## Row disturbance: a wrong threshold count and its repair

A victim DRAM cell has a linear capacitance $C_S$ between its storage node and a plate at fixed voltage $V_P$. It stores a one, restored to $rV_{DD}$ with $1/2<r\le 1$. Each activation of a neighbouring row adds $n_e$ electrons, each of charge $-q$, to the node, whatever its voltage. Ordinary leakage is neglected, and no refresh intervenes. We seek the activation count $N_{th}$, treated as continuous, at which the one is lost.

### The wrong attempt

**This attempt is wrong.** After $N$ activations the node voltage is

$$V_S(N)=rV_{DD}-\frac{Nqn_e}{C_S}. \tag{1}$$

Counted from $V_S=0$, a fully restored cell holds the charge $C_SV_{DD}$, and the victim holds the fraction $r$ of it. Take this whole charge as the margin:

$$Q_w=rC_SV_{DD}\quad\text{(wrong)}. \tag{2}$$

Division by the charge lost per activation gives

$$N_w=\frac{rC_SV_{DD}}{qn_e}\quad\text{(wrong)}. \tag{3}$$

Let $V_{DD}$ be 1.1 V and the restore level 90 percent. For a model cell with assumed values $C_S$ = 10 fF and $n_e$ = 2, the wrong count is 3.09 × 10⁴.

### The symptom

Read the cell after $N_w/2$ activations, when it should still hold a one. The bit line, of capacitance $C_B$, and its reference are precharged to $V_{DD}/2$. Complete charge sharing brings node and bit line to a common voltage $V_B$, with

$$C_S(V_S-V_P)+C_B\frac{V_{DD}}{2}=C_S(V_B-V_P)+C_BV_B .$$

The plate voltage cancels, leaving the signal

$$\Delta V=V_B-\frac{V_{DD}}{2}=\frac{C_S}{C_S+C_B}\left(V_S-\frac{V_{DD}}{2}\right). \tag{4}$$

At $N_w/2$, Eq. (1) gives $V_S=rV_{DD}/2$, so $\Delta V\le0$. With an assumed $C_B$ = 40 fF the signal is −11 mV. Halfway to the claimed threshold, it already has the sign of a zero.

### The faulty line

Equation (2) places the failure at $V_S=0$. By Eq. (4), however, the signal changes sign at $V_{DD}/2$, so the charge below that level contributes no margin. Overcoming the sense amplifier's offset requires further charge.

### The mended derivation

Let the amplifier read a one when $\Delta V>V_{os}$, where the offset $V_{os}>0$ acts against the one. Setting $\Delta V=V_{os}$ in Eq. (4) gives the critical node voltage $r_0V_{DD}$, with

$$r_0=\frac12+\left(1+\frac{C_B}{C_S}\right)\frac{V_{os}}{V_{DD}} .$$

The margin is $Q_m=C_S(r-r_0)V_{DD}$, and Eq. (1) yields

$$\boxed{N_{th}=\frac{Q_m}{qn_e}=\frac{C_S\left(r-\tfrac12\right)V_{DD}-(C_S+C_B)V_{os}}{qn_e}} \tag{5}$$

for $r>r_0$; otherwise the read fails without any disturbance. At full restore the first term in the numerator becomes $C_SV_{DD}/2$.

### The size of the error

Equations (3) and (5) give

$$\frac{N_w}{N_{th}}=\frac{r}{r-r_0}>2,$$

where the inequality follows from $2r_0>1\ge r$. An assumed offset of 30 mV gives $r_0$ = 0.636 and these values for the model cell:

| Restore level | $Q_w$ (fC) | $Q_m$ (fC) | $N_w$ (wrong) | $N_{th}$ | $N_w/N_{th}$ |
|---|---|---|---|---|---|
| Full | 11 | 4 | 3.43 × 10⁴ | 1.25 × 10⁴ | 2.75 |
| 90 percent | 9.90 | 2.90 | 3.09 × 10⁴ | 9050 | 3.41 |

In both rows the wrong margin includes 5.50 fC below the precharge level and 1.50 fC needed to overcome the offset. The incomplete restore lowers the true threshold by 27.5 percent, whereas Eq. (3) predicts 10 percent. For the partly restored victim, Eq. (3) overstates the tolerable count by a factor of 3.41; using the full $C_SV_{DD}$ as its margin raises that factor to 3.79.

The threshold count is plotted against the restore level $r$ for the model cell, with $V_{DD}$ = 1.1 V and $V_{os}$ = 30 mV. Above $r_0$ = 0.636 the wrong count runs parallel to $N_{th}$, too high by 2.18 × 10⁴ activations, and most of this gap remains even for an amplifier without offset. At $r_0$ the true threshold reaches zero, and below it the read fails without any disturbance, although Eq. (3) still promises a large margin.

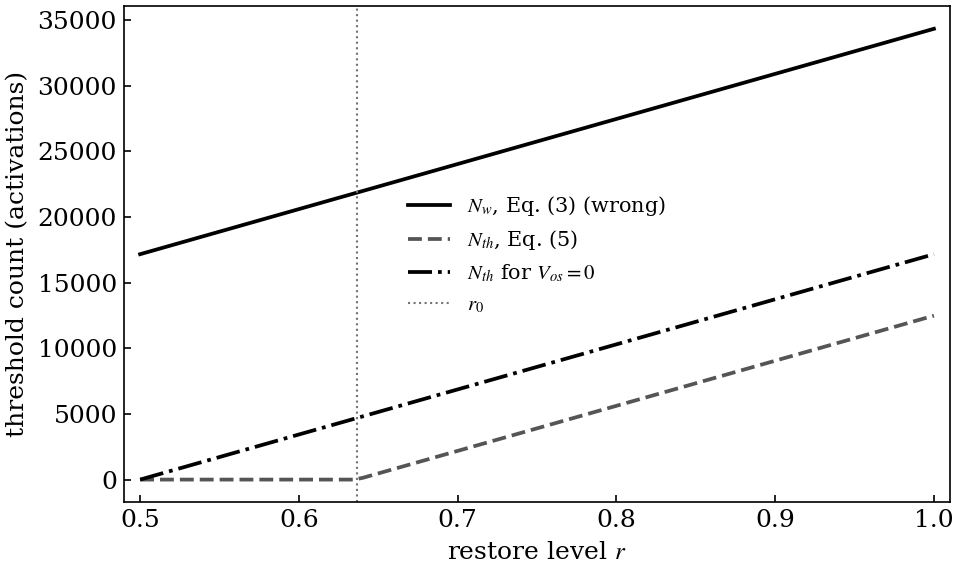

